# Machta–Zwanzig diffusion in the periodic Lorentz gas

The periodic Lorentz gas is a point particle moving in a plane among fixed hard discs arranged on a lattice. Its diffusion coefficient is defined by

$$D=\lim_{t\to\infty}\frac{\langle|\mathbf r(t)-\mathbf r(0)|^2\rangle}{4t},\tag{1}$$

where $\mathbf r(t)$ is the position and the brackets denote the ensemble average specified below. The derivation divides the plane into traps, finds from the mechanics how often the particle changes trap, and adds one statistical hypothesis about which way it goes.

## 1. Premises

Until Section 9, lengths are measured in units of the disc radius, so a speed is a number of radii per unit time.

**P1. Geometry.** Discs of radius 1 are centred on a triangular lattice of spacing $a=2+w$. The shortest distance between the edges of neighbouring discs is therefore $w$. We take $0<w<4/\sqrt3-2$; Section 7 derives the meaning of the upper bound.

**P2. Dynamics.** A classical point particle moves in straight lines at speed $v$ and is reflected specularly by the discs. The speed is conserved, so a state is specified by the position $(x,y)$ and the direction angle $\theta$ of the velocity.

The segments joining neighbouring disc centres cut the plane into equilateral triangles, pointing alternately up and down. The part of a triangle outside the discs is a **trap**. The free part of a side, of length $w$, is a **gap**. A passage through a gap is a **hop**, and the stay in a trap between two successive hops is a **visit**. One up trap and one down trap together make up the accessible part of a primitive cell of the lattice.

**P3. Ensemble.** The initial position is uniformly distributed over the accessible part of one primitive cell. The initial direction is uniformly distributed and independent of the position.

**P4. Loss of memory.** The hop times are those of the mechanics, but the sequence of exits is treated as random. Given all the hop times and all earlier exits, the particle leaves its trap through each of the three gaps with probability $1/3$. The gap through which it entered counts as one of the three.

P4 is the Machta–Zwanzig hypothesis. It is added to P1–P3 and is not deduced from them. The trap geometry, the hop rate and the mean trap time are derived without it.

## 2. The geometry of a trap

> **Predict.** How much disc area lies inside one triangle? How far apart are the centres of two traps that share a gap?

The six triangles around a lattice point form a hexagon whose sides lie at a distance $\sqrt3\,a/2$ from that point. This distance exceeds 1, so each disc lies inside its own hexagon. A triangle thus contains parts of the three discs at its corners and of no others.

Each part is a sector of angle $\pi/3$, with area $\pi/6$ and arc length $\pi/3$. The three together make half a disc. Subtracting them from the area of the triangle gives the area of a trap:

$$A=\frac{\sqrt3}{4}(2+w)^2-\frac{\pi}{2}.\tag{2}$$

The boundary of the trap consists of reflecting arcs of total length $\pi$ and gaps of total length $3w$.

We take the centre of a trap to be the centroid of its triangle. It lies at a distance $a/(2\sqrt3)$ from each side. Two triangles that share a side are mirror images in that side, so their centres are separated by twice this distance. The hop length is

$$\ell=\frac{2+w}{\sqrt3}.\tag{3}$$

The distance from the centroid to a corner is also $a/\sqrt3$. Every point of a trap therefore lies within $\ell$ of its centre.

The trap centres form a honeycomb lattice. With the $x$ axis along a row of discs, the three hops out of an up trap are

$$\mathbf e_1=\ell\,(0,-1),\qquad \mathbf e_2=\ell\left(\tfrac{\sqrt3}{2},\tfrac12\right),\qquad \mathbf e_3=\ell\left(-\tfrac{\sqrt3}{2},\tfrac12\right),$$

and the three hops out of a down trap are $-\mathbf e_1,-\mathbf e_2,-\mathbf e_3$. Adding components gives, for either set,

$$\sum_{j=1}^3\mathbf e_j=\mathbf 0,\qquad \frac13\sum_{j=1}^3\mathbf e_j\mathbf e_j^{\mathsf T}=\frac{\ell^2}{2}\,\mathbb 1,\tag{4}$$

where $\mathbb 1$ is the unit matrix of the plane.

## 3. How often the particle hops

The volume element of the state space is $d\Gamma=dx\,dy\,d\theta$. Consider an element $ds$ of a curve, which may be a gap or the edge of a disc. Let $\phi$ be the angle between the velocity and the normal on the side toward which the particle moves, so that $-\pi/2<\phi<\pi/2$.

> **Predict.** The directions of the particles are uniformly distributed. Are the angles $\phi$ of the particles that cross the element also uniformly distributed?

They are not. The particles with a given $\phi$ that cross during a time $dt$ fill a parallelogram of base $ds$ and height $v\cos\phi\,dt$. At a fixed point of the curve, $|d\theta|=|d\phi|$. The crossing states therefore occupy the volume

$$d\Gamma=v\cos\phi\;ds\,d\phi\,dt,\tag{5}$$

and crossings are weighted by $\cos\phi$.

Equation (5) also lets us verify Liouville's theorem for this system. A free flight maps $(x,y,\theta)$ to $(x+vt\cos\theta,\;y+vt\sin\theta,\;\theta)$, which has Jacobian 1. A specular reflection leaves $v$, $ds$, $\cos\phi$ and $|d\phi|$ unchanged, so the volume (5) arriving at a disc equals the volume leaving it. The motion therefore preserves $\Gamma$.

Now fold the motion back into one primitive cell by lattice translations. The folded state space consists of two traps, each with state-space volume $2\pi A$, and P3 assigns it the constant density

$$\rho=\frac{1}{4\pi A}.$$

Because the motion preserves volume, this density is stationary. The mean number of crossings per unit time, in one sense, of a curve of length $L$ is then

$$J(L)=\rho\,L\,v\int_{-\pi/2}^{\pi/2}\cos\phi\,d\phi=2\rho vL.\tag{6}$$

Each hop is an exit from one of the two traps of the cell, and each trap has exits of total length $3w$. The mean hop rate is thus

$$\nu=J(6w)=\frac{12\,vw}{4\pi A}=\frac{3wv}{\pi A}.\tag{7}$$

Stationarity makes this rate the same at all times. If $N(t)$ is the number of hops between times $0$ and $t$, then

$$\langle N(t)\rangle=\nu t\qquad\text{for every }t\ge0.\tag{8}$$

## 4. The mean duration of a visit

A particle that enters a trap at the point $s$ of a gap, at the angle $\phi$, stays for a time $t_d(s,\phi)$ fixed by its sequence of reflections. By (5), entries carry the weight $\cos\phi\,ds\,d\phi$. The integral of this weight over the three gaps and all entry angles is $3w\times2=6w$. The mean trap time is therefore defined as

$$\tau=\frac{1}{6w}\int_{\text{gaps}}ds\int_{-\pi/2}^{\pi/2}d\phi\,\cos\phi\;t_d(s,\phi).$$

> **Predict.** Must we know the function $t_d(s,\phi)$ to evaluate this integral? Consider what volume is swept out by all the visits taken together.

We do not need the function, because the visits sweep out the whole state space of the trap. To justify this we use Sinai's theorem: a billiard on a torus with disjoint, smooth scatterers whose boundaries have positive curvature is ergodic. The folded system meets these conditions for $w>0$.

By the ergodic theorem, almost every trajectory spends half of its time in up traps and half in down traps, both in the past and in the future. Almost every state in a trap has therefore entered it a finite time ago and will leave it a finite time later.

Such a state has a unique label $(s,\phi,t')$, where $s$ and $\phi$ describe its last entry and $t'$, with $0<t'<t_d(s,\phi)$, is the time since that entry. At entry the volume element is given by (5). Since the motion preserves volume, it keeps this form through all later flights and reflections. The state space of one trap has volume $2\pi A$, so

$$2\pi A=\int_{\text{gaps}}ds\int_{-\pi/2}^{\pi/2}d\phi\int_0^{t_d}dt'\,v\cos\phi=6wv\,\tau.$$

Solving for $\tau$ gives

$$\boxed{\tau=\frac{\pi A}{3wv}=\frac1\nu.}\tag{9}$$

Equation (9) follows from the mechanics and the ensemble without any approximation. It places no condition on the shape of the distribution of visit times.

> **Predict.** The same argument gives $\tau=\pi A/(vL)$ for a region of area $A$ with openings of total length $L$, provided almost every state in it enters and leaves. What does this give for an empty circle of radius $b$ whose whole circumference is open? Can you confirm it directly?

The formula gives $\pi\cdot\pi b^2/(2\pi bv)=\pi b/(2v)$. Directly, a chord entered at the angle $\phi$ takes the time $2b\cos\phi/v$. Its weighted mean is

$$\frac12\int_{-\pi/2}^{\pi/2}\frac{2b\cos\phi}{v}\,\cos\phi\,d\phi=\frac{\pi b}{2v},$$

and the two results agree.

## 5. From hops to the diffusion coefficient

Let $\mathbf X(t)$ be the centre of the trap occupied at time $t$, and let $\boldsymbol\epsilon_i$ be the vector of the $i$th hop. Then

$$\Delta\mathbf X=\mathbf X(t)-\mathbf X(0)=\sum_{i=1}^{N(t)}\boldsymbol\epsilon_i .$$

Every hop has length $\ell$, so squaring gives

$$|\Delta\mathbf X|^2=N\ell^2+2\sum_{i<j}\boldsymbol\epsilon_i\cdot\boldsymbol\epsilon_j .\tag{10}$$

> **Predict.** On the honeycomb lattice a hop cannot repeat the direction of the hop before it, but it can reverse it. Under P4, does this make the mean of the cross terms negative?

It does not. Fix the hop times, and with them $N$, and fix all hops before the $j$th. By P4, $\boldsymbol\epsilon_j$ takes the three values available in the current trap with equal probability, and by (4) their mean is zero. Hence $\langle\boldsymbol\epsilon_i\cdot\boldsymbol\epsilon_j\rangle=0$ for every $i<j$. For successive hops the cancellation can be read off: the reversal contributes $-\ell^2$, and each of the two forward hops, turned by $\pm\pi/3$, contributes $\ell^2/2$.

For given hop times the mean of (10) is therefore $N\ell^2$. Averaging over the hop times with (8) and (9) gives

$$\langle|\Delta\mathbf X|^2\rangle=\ell^2\,\frac{t}{\tau}.\tag{11}$$

Definition (1) refers to the particle, whereas (11) refers to the trap centres. At each end of the time interval the particle is within $\ell$ of its trap centre, so its displacement $\Delta\mathbf r$ differs from $\Delta\mathbf X$ by a vector of length at most $2\ell$. The triangle inequality for root-mean-square values (Minkowski's inequality) gives

$$\left|\sqrt{\langle|\Delta\mathbf r|^2\rangle}-\ell\sqrt{t/\tau}\right|\le2\ell .$$

Divide by $\sqrt{4t}$ and let $t\to\infty$. The right side tends to zero, so the limit (1) exists under P1–P4. We denote it by $D_{\rm MZ}$:

$$D_{\rm MZ}=\frac{\ell^2}{4\tau}.\tag{12}$$

> **Predict.** Insert (2), (3) and (9) into (12). Which numerical factors cancel?

The factor 3 in $\ell^2=(2+w)^2/3$ cancels against the number of gaps:

$$D_{\rm MZ}=\frac14\cdot\frac{(2+w)^2}{3}\cdot\frac{3wv}{\pi A}=\frac{v\,w\,(2+w)^2}{4\pi A}.$$

Inserting the trap area (2) yields the Machta–Zwanzig diffusion coefficient,

$$\boxed{D_{\rm MZ}=\frac{v\,w\,(2+w)^2}{\pi\left[\sqrt3\,(2+w)^2-2\pi\right]}.}\tag{13}$$

Its range of validity is that of the premises P1–P4.

## 6. Narrow gaps and the role of memory

> **Predict.** As $w\to0$, does the particle collide with the discs less often, or does it just escape less often? With what power of $w$ does $D_{\rm MZ}$ vanish?

The reflecting arcs in one cell have total length $2\pi$. By (6), the collision rate is $J(2\pi)=v/A$. Dividing it by the hop rate (7) gives the mean number of collisions per visit:

$$n_c=\frac{v/A}{3wv/(\pi A)}=\frac{\pi}{3w}.\tag{14}$$

As $w\to0$ the trap area tends to the positive value $\sqrt3-\pi/2$. The collision rate therefore stays finite, while $\tau$ and $n_c$ grow as $1/w$. The time scales of collision and escape separate, and the mean number of reflections between an entry and the next exit grows without bound. Expanding (13) gives

$$D_{\rm MZ}=\frac{2\,v\,w}{\pi(2\sqrt3-\pi)}\,\bigl[1+O(w)\bigr].\tag{15}$$

The coefficient of $vw$ is 1.97.

Equation (14) counts collisions and does not determine the exit probabilities. To find how the result depends on them, replace P4 for the rest of this section by a rule with one step of memory. The particle returns through its entry gap with probability $p$, where $0\le p<1$, and takes each of the other two gaps with probability $(1-p)/2$. These probabilities are independent of the hop times and of the hops before the entry.

> **Predict.** Does $p>1/3$ raise or lower $D$? Does the mean trap time change?

The trap time does not change, because (9) was derived without reference to the choice of exit. After a hop $\boldsymbol\epsilon_i$, the return hop is $-\boldsymbol\epsilon_i$. By (4), the other two possible hops add up to $+\boldsymbol\epsilon_i$. The conditional mean of the next hop is thus $c\,\boldsymbol\epsilon_i$, with

$$c=-p+\frac{1-p}{2}=\frac{1-3p}{2}.$$

Applying this $m$ times gives $\langle\boldsymbol\epsilon_i\cdot\boldsymbol\epsilon_{i+m}\rangle=\ell^2c^m$. Among $N$ hops there are $N-m$ pairs separated by $m$ steps, so the mean of (10) at fixed $N$ is

$$\ell^2\left[N+2\sum_{m=1}^{N-1}(N-m)\,c^m\right]=\ell^2\left[N\,\frac{1+c}{1-c}-\frac{2c\,(1-c^N)}{(1-c)^2}\right].$$

Since $|c|<1$, the last term is bounded and drops out of the limit (1). Using (8) as before,

$$\frac{D}{D_{\rm MZ}}=\frac{1+c}{1-c}=\frac{3(1-p)}{1+3p}=\frac{4}{1+3p}-1.\tag{16}$$

The ratio decreases strictly with $p$ and equals 1 at $p=1/3$, so an excess of returns lowers $D$. Within this family of walks, (13) is the asymptotic form of $D$ for $w\to0$ if and only if $p$ tends to $1/3$ in that limit.

## 7. The finite horizon

The horizon is called finite if the lengths of all free flights have a common upper bound. In this section we allow any $w>0$ and find when that is so.

> **Predict.** As the discs move apart, along which direction does an unobstructed straight line first appear, and at what $w$?

Let $\mathbf b$ be a lattice vector that is not a multiple of a shorter one. The disc centres lie in rows parallel to $\mathbf b$, separated by a distance $h$. The area of a primitive cell is $|\mathbf b|\,h=\sqrt3\,a^2/2$. Since $|\mathbf b|\ge a$, the largest row spacing is $h=\sqrt3\,a/2$, reached along a nearest-neighbour direction.

The discs extend a distance 1 to either side of each row. A corridor free of discs therefore opens when this largest spacing reaches the disc diameter, that is, at

$$w_c=\frac{4}{\sqrt3}-2,\tag{17}$$

which equals 0.3094. For $w\ge w_c$, the line midway between two such rows never enters a disc.

For $w<w_c$, a ray parallel to any lattice vector lies within $h/2<1$ of some row and enters its discs. A ray parallel to no lattice vector is dense in the folded cell, by Kronecker's theorem, and also enters a disc. If a ray enters a disc within a certain distance, so do all rays with sufficiently close initial states. The initial states of one cell, boundary included, form a compact set, so finitely many such neighbourhoods cover them and a common bound exists. The horizon is thus finite if and only if $w<w_c$.

> **Predict.** Expression (13) is smooth at $w_c$. Can P4 describe the trajectories once a corridor is open?

It cannot. For $w>w_c$ the corridor has width $d=\sqrt3\,a/2-2>0$. Take a particle that starts in the middle half of the corridor, with its direction within an angle $d/(4\Lambda)$ of the corridor axis. Over a path of length $\Lambda$ it moves sideways by less than $d/4$, so it hits no disc. By P3, the probability of such a start is proportional to $1/\Lambda$.

This particle passes through a prescribed sequence of traps, making two hops for each distance $a$ that it advances. The number $n$ of these hops grows in proportion to $\Lambda$. P4 assigns a prescribed sequence of $n$ exits the probability $3^{-n}$, which for large $\Lambda$ falls below any positive multiple of $1/\Lambda$. The two probabilities contradict each other. The bound on $w$ in P1 excludes this case.

The plot below shows $D_{\rm MZ}/v$ from (13) against the gap width $w$, together with the leading term of the narrow-gap form (15). The two agree as $w\to0$, but the full result soon falls below the straight line because the trap area grows along with the gaps, and at $w_c$ it is smaller by a factor of 3.4. The curve passes smoothly through $w_c$ and gives no sign of the opening corridor, although its premises hold only to the left of the marked line.

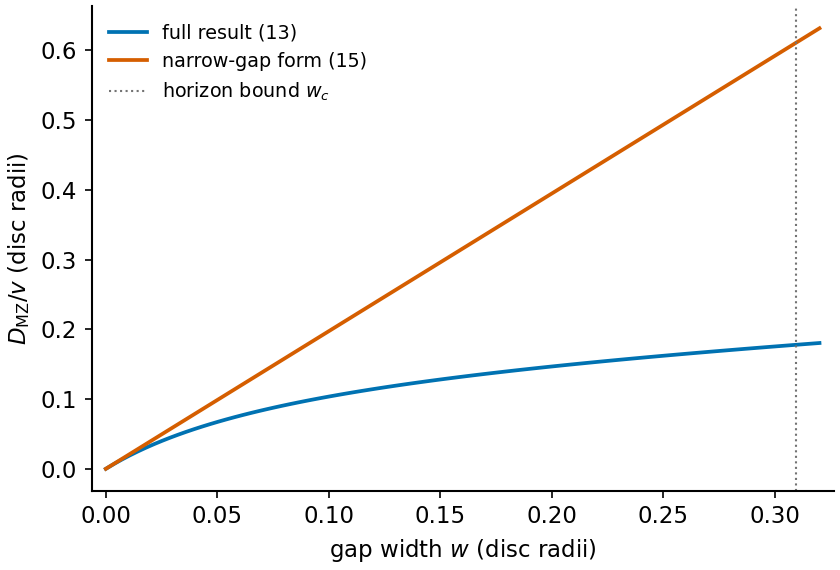

## 8. The kinetic equation

A closed equation for the trap occupations follows from one more premise, which was not needed for (13).

**P5. Constant escape rate.** The hop times form a Poisson process with the rate $1/\tau$ given by (9).

Let $P_\uparrow(\mathbf X,t)$ and $P_\downarrow(\mathbf X,t)$ be the probabilities of occupying the up or down trap centred at $\mathbf X$. By P4 and P5, a trap loses probability at the rate $1/\tau$ and receives one third of the loss of each neighbour:

$$\begin{aligned}\tau\,\partial_tP_\uparrow(\mathbf X)&=\frac13\sum_jP_\downarrow(\mathbf X+\mathbf e_j)-P_\uparrow(\mathbf X),\\ \tau\,\partial_tP_\downarrow(\mathbf X)&=\frac13\sum_jP_\uparrow(\mathbf X-\mathbf e_j)-P_\downarrow(\mathbf X).\end{aligned}\tag{18}$$

> **Predict.** There are two traps per cell, so each wave vector has two relaxation rates. What are their limits at long wavelength?

Insert $P_{\uparrow,\downarrow}=u_{\uparrow,\downarrow}\,e^{i\mathbf k\cdot\mathbf X+\lambda t}$ and define $f(\mathbf k)=\frac13\sum_je^{i\mathbf k\cdot\mathbf e_j}$. The equations become

$$(1+\lambda\tau)\,u_\uparrow=f\,u_\downarrow,\qquad(1+\lambda\tau)\,u_\downarrow=f^*u_\uparrow .$$

A nonzero solution requires $(1+\lambda\tau)^2=|f|^2$, so

$$\lambda_\pm=\frac{-1\pm|f(\mathbf k)|}{\tau}.$$

Now expand $f$ in powers of $k=|\mathbf k|$. By (4), the linear term vanishes and the quadratic term is $-k^2\ell^2/4$. The cubic term is imaginary and first affects $|f|$ at sixth order. Hence $|f|=1-k^2\ell^2/4+O(k^4)$, and

$$\lambda_+=-D_{\rm MZ}\,k^2+O(k^4),\qquad\lambda_-=-\frac2\tau+O(k^2).\tag{19}$$

At $k=0$ the fast mode is an imbalance between up and down traps, which decays in the time $\tau/2$. To order $k^2$, the slow mode obeys the Fourier transform of the diffusion equation $\partial_tP=D_{\rm MZ}\nabla^2P$, with the same coefficient in every direction.

The mechanics of P2 is reversible: reversing the velocity makes the particle retrace its path. Equation (18) is irreversible. Since $|f|\le1$, none of its modes grows, so a decaying mode run backward is not a solution. The irreversibility has entered through the statistical premises P4 and P5.

## 9. Numerical illustration: an H atom on a model close-packed surface

Model a close-packed metal surface as a rigid triangular array of atoms. Each surface atom excludes a classical, point-like H atom from a disc of radius $R$, and the potential between the discs is flat. The traps are then the threefold hollows, and the gaps are the bridge positions between two neighbouring surface atoms. The H atom exchanges no energy with the surface, and its exits obey P4.

We assume a radius $R$ of 0.13 nm and a relative gap $w$ of 0.1. Both are parameters of the model, and the results below belong to the model and to no particular metal. The lattice spacing $(2+w)R$ is 0.273 nm and the gap width $wR$ is 0.013 nm. The value of $w$ is below $w_c$, so the horizon is finite.

To restore units, let $v$ now be the physical speed. Replace $v$ by $v/R$ in (9) and (13), and multiply lengths by $R$ and the diffusion coefficient by $R^2$. With $A$ still the pure number (2),

$$\tau=\frac{\pi AR}{3wv},\qquad D_{\rm MZ}=vR\,\frac{w\,(2+w)^2}{\pi\left[\sqrt3\,(2+w)^2-2\pi\right]}.\tag{20}$$

Take an ensemble of independent H atoms of mass $M$ equal to 1.008 amu, prepared at a temperature $T$ of 300 K. Their speeds follow the two-dimensional Maxwell distribution

$$W(v)=\frac{Mv}{k_BT}\exp\left(-\frac{Mv^2}{2k_BT}\right),$$

where $k_B$ is Boltzmann's constant. Each atom keeps its initial speed.

> **Predict.** Which speed belongs in (20) for this ensemble, the mean or the root-mean-square? What happens to the diffusion coefficient if $T$ is quadrupled?

The hop rate (7), and with it the mean square displacement (11), is linear in $v$. Averaging over the ensemble therefore replaces $v$ by the mean speed,

$$\bar v=\int_0^\infty v\,W(v)\,dv=\sqrt{\frac{\pi k_BT}{2M}}.$$

Thus $D_{\rm MZ}\propto\sqrt T$, and quadrupling $T$ doubles it. No activation factor appears, because the gaps restrict the passage by their width and present no energy barrier.

| Quantity | Formula | Value |
|---|---|---|
| Mean speed | $\bar v$ | 1.97 km/s |
| Trap area | $AR^2$ | 0.00573 nm² |
| Hop length | $(2+w)R/\sqrt3$ | 0.158 nm |
| Collisions per visit | $\pi/(3w)$ | 10.5 |
| Mean trap time | $\pi AR/(3w\bar v)$ | 0.234 ps |

With $v=\bar v$, equation (20) gives a diffusion coefficient of **2.65 × 10⁻⁴ cm²/s**, equal to the squared hop length divided by four times the mean trap time. In a time $t$ of 1 ns, an atom of this model makes on average 4270 hops, and the root-mean-square displacement of its trap centre, $\sqrt{4D_{\rm MZ}t}$, is 10.3 nm.